# KaKc labels and a, b, c type selection rules, worked out for ethylene

## Premises and conventions

I treat a rigid rotor with principal axes $a,b,c$ and rotational constants $A>B>C$. The angular momentum $\mathbf J$ is measured in units of $\hbar$ and energies are given as wavenumbers, so

$$H = A J_a^2 + B J_b^2 + C J_c^2,\qquad A=\frac{h}{8\pi^2 c_0 I_a},\ \text{and likewise } B,\,C,$$

with $c_0$ the speed of light. $J$ is an integer. $R_a,R_b,R_c$ denote rotations of the molecule-fixed frame by $\pi$ about its own axes. For integer $J$ they commute, each squares to the identity, and $R_aR_c=R_b$. Each $R$ reverses two components of $\mathbf J$ and keeps the third, so it leaves $H$ unchanged. Every level can therefore be given three characters $\pm1$, whose possible sets are

| Species | $R_a$ | $R_b$ | $R_c$ |
|---|---|---|---|
| $A$ | $+$ | $+$ | $+$ |
| $B_a$ | $+$ | $-$ | $-$ |
| $B_b$ | $-$ | $+$ | $-$ |
| $B_c$ | $-$ | $-$ | $+$ |

**Definition of the labels.** For fixed $J$ I number the levels $i=0,1,\dots,2J$ in ascending energy. I fix $A$ and $C$ and slide $B$ between them. $K_a$ is the value of $|k_a|$ that the $i$-th level has at $B=C$, and $K_c$ is the value of $|k_c|$ that it has at $B=A$. The two limits are

$$B=C:\ E=CJ(J+1)+(A-C)k_a^2,\qquad B=A:\ E=AJ(J+1)-(A-C)k_c^2 .$$

In the first limit the ascending order is $|k_a|=0,1,1,2,2,\dots,J,J$. In the second it is $|k_c|=J,J,J-1,J-1,\dots,1,1,0$. Hence

$$K_a=\left\lfloor\tfrac{i+1}{2}\right\rfloor,\qquad K_c=J-\left\lfloor\tfrac{i}{2}\right\rfloor .$$

The sum $K_a+K_c$ is $J$ for even $i$ and $J+1$ for odd $i$.

## Step 1: levels of one J do not cross

The labels carry symmetry information if the $i$-th level keeps its species while $B$ slides. I show this by excluding degeneracy for $C<B<A$, at a fixed lab projection $M$.

Take the basis $|J,k\rangle$ with $J_a|J,k\rangle=k|J,k\rangle$ and set $J_\pm=J_b\pm iJ_c$. Since $J_+^2+J_-^2=2(J_b^2-J_c^2)$,

$$H=\frac{B+C}{2}\,(\mathbf J^2-J_a^2)+A J_a^2+\frac{B-C}{4}\,(J_+^2+J_-^2).$$

The last term connects $k$ with $k\pm2$. With the usual real phases its element is

$$\langle k+2|H|k\rangle=\frac{B-C}{4}\sqrt{(J-k)(J+k+1)(J-k-1)(J+k+2)} .$$

The sign of the molecule-fixed commutators decides which of $J_\pm$ raises $k$. The sum $J_+^2+J_-^2$ contains both, so the element is the same either way. It is nonzero whenever $k$ and $k+2$ both lie between $-J$ and $J$.

$H$ thus splits into an even-$k$ chain and an odd-$k$ chain, each a tridiagonal matrix with nonzero neighbours. In such a matrix the eigenvalue equation fixes the second component of an eigenvector from the first, the third from the first two, and so on. A zero first component would make the whole vector zero. Each eigenvalue therefore has one eigenvector up to a factor, and a chain has no degeneracy.

The rotation $R_a$ multiplies $|J,k\rangle$ by $e^{\mp i\pi k}=(-1)^k$, so the two chains are the two characters of $R_a$. **Levels with equal character under $R_a$ are nondegenerate.**

Quantising along $b$ or $c$ gives the same structure, with $B-C$ replaced, up to sign, by $A-C$ or $A-B$. Both are nonzero here. The statement therefore holds for $R_b$ and $R_c$ too.

Now I compare any two levels. If they belong to the same species, they share all three characters. If they belong to different species, the table shows that they share one: $A$ and $B_a$ agree on $R_a$, $B_a$ and $B_b$ agree on $R_c$, and the other pairs follow by exchanging axis names. Any two levels thus lie in a common chain for some axis, and they cannot be degenerate.

The eigenvalues vary continuously with $B$ and never meet in the open interval. The eigenprojector of the $i$-th level is then continuous as well, and its characters, being $\pm1$, stay constant.

## Step 2: the characters of J(Ka,Kc)

Let the $i$-th level have character $s$ under $R_a$. As $B\to C$, its energy tends to the $i$-th value of the limiting spectrum, $CJ(J+1)+(A-C)K_a^2$. It also tends to an eigenvalue of the chain in which $(-1)^k=s$. Different $|k|$ have different limiting energies, so $|k|=K_a$ must occur in that chain, and $s=(-1)^{K_a}$.

The limit $B\to A$ with quantisation along $c$ gives the character $(-1)^{K_c}$ under $R_c$ by the same argument. The product $R_b=R_aR_c$ supplies the third:

$$\boxed{\chi(R_a)=(-1)^{K_a},\quad \chi(R_b)=(-1)^{K_a+K_c},\quad \chi(R_c)=(-1)^{K_c}}$$

With e for even and o for odd, $(K_a,K_c)$ = ee, eo, oo, oe correspond to $A,B_a,B_b,B_c$ in this order.

## Step 3: selection rules for the dipole components

The lab component of the dipole is

$$\mu_Z=\sum_{\alpha=a,b,c}\lambda_{Z\alpha}\,\mu_\alpha ,$$

where $\lambda_{Z\alpha}$ is the cosine of the angle between lab axis $Z$ and molecular axis $\alpha$. A rotation $R_\beta$ keeps axis $\beta$ and reverses the other two, so

$$R_\beta\,\lambda_{Z\alpha}\,R_\beta^{-1}=\chi_\alpha(R_\beta)\,\lambda_{Z\alpha},\qquad \chi_\alpha(R_\beta)=\begin{cases}+1&\beta=\alpha\\-1&\beta\ne\alpha\end{cases}$$

Hence $\lambda_{Z\alpha}$ has species $B_\alpha$. Inserting $R_\beta^{-1}R_\beta=1$ on both sides of the operator gives

$$\langle r'|\lambda_{Z\alpha}|r''\rangle=\chi'(R_\beta)\,\chi_\alpha(R_\beta)\,\chi''(R_\beta)\,\langle r'|\lambda_{Z\alpha}|r''\rangle .$$

The element vanishes unless the product of characters is $+1$. For $R_a$ and $R_c$ this reads

$$(-1)^{\Delta K_a}=\chi_\alpha(R_a),\qquad(-1)^{\Delta K_c}=\chi_\alpha(R_c).$$

The condition for $R_b$ is the product of these two. Reading off the signs:

| Type | Active component | $\Delta K_a$ | $\Delta K_c$ |
|---|---|---|---|
| a | $\mu_a$ | even | odd |
| b | $\mu_b$ | odd | odd |
| c | $\mu_c$ | odd | even |

Since $\lambda_{Z\alpha}$ is a component of a lab vector, the Wigner–Eckart theorem adds $\Delta J=0,\pm1$ and excludes $J=0\to0$.

## Step 4: ethylene in D2h(M)

I place the planar equilibrium structure in the $ab$ plane with the C–C line along $a$. Carbon 5 is on the $+a$ side and carbon 6 on the $-a$ side. The signs of the proton coordinates $(a,b)$ are $1:(+,+)$, $2:(+,-)$, $3:(-,+)$, $4:(-,-)$. Following the positions, $R_a$ matches $(12)(34)$, $R_b$ matches $(13)(24)(56)$ and $R_c$ matches $(14)(23)(56)$.

The inversion $E^*$ takes every position vector to its negative. For a planar structure this is the same placement of nuclei as a rotation by $\pi$ about $c$, so $E^*$ acts on the rotational functions as $R_c$. The remaining starred operations follow as products.

Let $s_O=+1$ for a permutation and $-1$ for a starred operation. Permuting identical nuclei leaves $\mu_Z$ unchanged and $E^*$ reverses it, so $\mu_Z\to s_O\mu_Z$. The cosine $\lambda_{Z\alpha}$ acquires $\chi_\alpha(R_O)$, where $R_O$ is the equivalent rotation. The molecule-fixed component must therefore acquire $s_O\,\chi_\alpha(R_O)$:

| Operation | $R_O$ | Level $J_{K_aK_c}$ | $\mu_Z$ | $\mu_a$ | $\mu_b$ | $\mu_c$ |
|---|---|---|---|---|---|---|
| $E$ | identity | $1$ | $+$ | $+$ | $+$ | $+$ |
| $(12)(34)$ | $R_a$ | $(-1)^{K_a}$ | $+$ | $+$ | $-$ | $-$ |
| $(13)(24)(56)$ | $R_b$ | $(-1)^{K_a+K_c}$ | $+$ | $-$ | $+$ | $-$ |
| $(14)(23)(56)$ | $R_c$ | $(-1)^{K_c}$ | $+$ | $-$ | $-$ | $+$ |
| $E^*$ | $R_c$ | $(-1)^{K_c}$ | $-$ | $+$ | $+$ | $-$ |
| $(12)(34)^*$ | $R_b$ | $(-1)^{K_a+K_c}$ | $-$ | $+$ | $-$ | $+$ |
| $(13)(24)(56)^*$ | $R_a$ | $(-1)^{K_a}$ | $-$ | $-$ | $+$ | $+$ |
| $(14)(23)(56)^*$ | identity | $1$ | $-$ | $-$ | $-$ | $-$ |

I take the electronic and vibrational ground state as totally symmetric and write each state as a product of a rotational and a vibrational factor. Then

$$\langle v'r'|\mu_Z|v''r''\rangle=\sum_\alpha\langle r'|\lambda_{Z\alpha}|r''\rangle\,\langle v'|\mu_\alpha|v''\rangle .$$

The last row gives $-1$ for all three $\mu_\alpha$. Their expectation values in the ground state vanish, and so do the electric dipole transitions between its rotational levels. The selection rules need a vibrational transition here.

Suitable vibrations exist. Let $\mathbf V$ be the mean proton position minus the mean carbon position. It is a lab vector, unchanged by the permutations and reversed by $E^*$, so $V_\alpha$ transforms exactly as $\mu_\alpha$. It is unaffected by translation, and it is zero at equilibrium in every orientation. To first order $V_\alpha$ is therefore a combination of vibrational normal coordinates of its own species, and at least one such coordinate exists for each $\alpha$.

In the harmonic approximation the state with one quantum in that coordinate has the species of $\mu_\alpha$. The three columns differ, so a fundamental from the ground state activates one component. It is an a, b or c type band according to $\alpha$, provided its transition moment is nonzero.

## Step 5: numerical illustration, lines from $1_{01}$ to $J=2$

I use a model ethylene with assumed constants $A=5$ cm$^{-1}$ and $B=1$ cm$^{-1}$, taken equal in both vibrational states. Planarity gives $I_c=I_a+I_b$, hence

$$C=\frac{AB}{A+B}=0.8333\ \text{cm}^{-1}.$$

**Energies.** The level $1_{01}$ has $k_a=0$, so $E(1_{01})=B+C$. For $J=2$ the odd chain has equal diagonal elements $A+\tfrac52(B+C)$ and coupling $\tfrac32(B-C)$. Its levels are

$$E(2_{12}),E(2_{11})=A+\tfrac52(B+C)\mp\tfrac32(B-C).$$

In the even chain the difference of $k=2$ and $k=-2$ decouples and gives $E(2_{21})=B+C+Ak_a^2$ with $|k_a|=2$. The normalised sum couples to $k=0$:

$$\begin{pmatrix}3(B+C)&\sqrt3\,(B-C)\\ \sqrt3\,(B-C)&E(2_{21})\end{pmatrix}$$

$$E(2_{02}),E(2_{20})=2(A+B+C)\mp2\sqrt{A^2+B^2+C^2-AB-BC-CA}.$$

**Strengths.** For $M=0$ a rotational function depends on the unit vector $\mathbf n$ of lab axis $Z$ seen in the molecular frame, whose components are $n_\alpha=\lambda_{Z\alpha}$. Normalised to the average over the sphere, the functions are $\sqrt3\,n_a$ for $1_{01}$, $\sqrt3\sqrt5\,n_an_b$ for $2_{12}$, $\sqrt3\sqrt5\,n_an_c$ for $2_{11}$ and $\sqrt3\sqrt5\,n_bn_c$ for $2_{21}$. The products $n_b\cdot\sqrt3\,n_a$ and $n_c\cdot\sqrt3\,n_a$ are $\frac1{\sqrt5}$ times the normalised functions of $2_{12}$ and $2_{11}$, so

$$\langle2_{12}|n_b|1_{01}\rangle=\langle2_{11}|n_c|1_{01}\rangle=\frac1{\sqrt5}.$$

For the a type, $n_a\cdot\sqrt3\,n_a$ overlaps with the $k=0$ function $\tfrac{\sqrt5}{2}(3n_a^2-1)$ by $q=\frac{\sqrt3\sqrt5}{2}\left(\tfrac35-\tfrac13\right)=\frac{2}{\sqrt3\sqrt5}$. It has no overlap with $k=\pm2$, because it does not change under rotation about $a$. Let $w$ be the weight of $k=0$ in $2_{02}$. The first diagonal element is the weighted mean of the two energies, $3(B+C)=wE(2_{02})+(1-w)E(2_{20})$, so

$$w=\frac{E(2_{20})-3(B+C)}{E(2_{20})-E(2_{02})}.$$

The squared elements are $q^2w$ for $2_{02}$ and $q^2(1-w)$ for $2_{20}$.

**Result.** The offset is the line position minus the origin of the band of the stated type, $E(2_{K_aK_c})-E(1_{01})$.

| Upper level | $E$ / cm$^{-1}$ | $(\Delta K_a,\Delta K_c)$ parity | Type | Offset / cm$^{-1}$ | Squared element, $M=0$ |
|---|---|---|---|---|---|
| $2_{02}$ | 5.495 | even, odd | a | 3.662 | 0.267 |
| $2_{12}$ | 9.333 | odd, odd | b | 7.500 | 0.200 |
| $2_{11}$ | 9.833 | odd, even | c | 8.000 | 0.200 |
| $2_{21}$ | 21.833 | even, even | none | – | 0 |
| $2_{20}$ | 21.838 | even, odd | a | 20.005 | 8.32 × 10⁻⁵ |

In this model the c type band therefore has one line from $1_{01}$ to $J=2$, at 8.000 cm$^{-1}$ above its origin. The a type band has two, of which the one to $2_{20}$ is the weaker. The level $2_{21}$ has the same species $B_a$ as $1_{01}$ and is reached by none of the three components.

$B$ slides from $C$ to $A$ in the figure, which shows the five $J=2$ energies measured from $1_{01}$, with $A=5$ cm$^{-1}$ and $C=0.8333$ cm$^{-1}$ held fixed, so that the planarity relation is not imposed along the way. Levels with equal $K_a$ meet at the left end, where $B=C$, and levels with equal $K_c$ meet at the right end, where $B=A$.

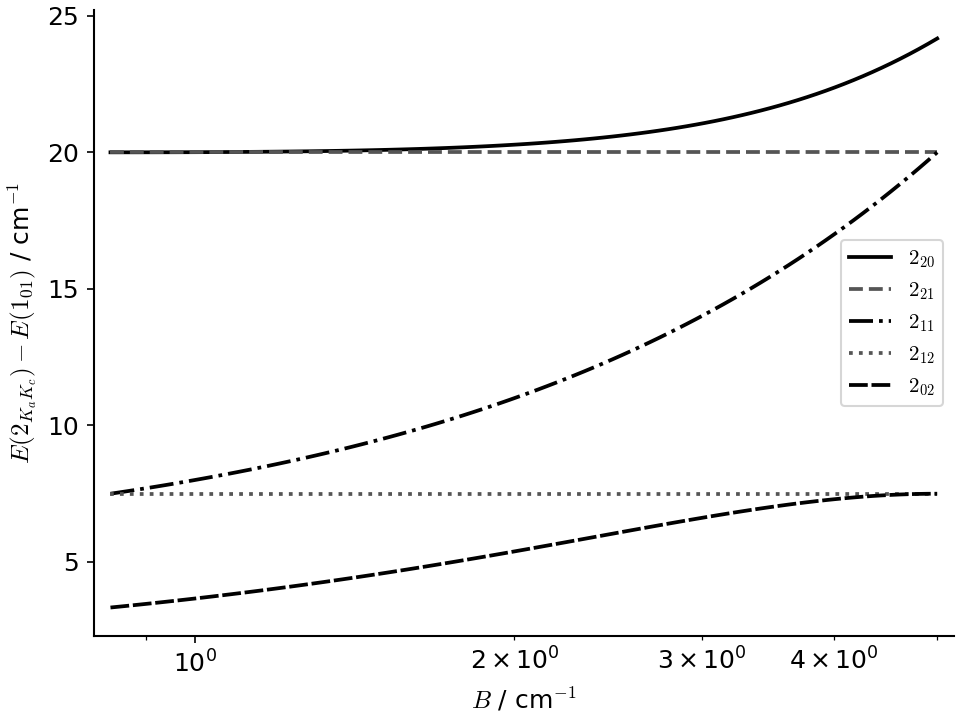

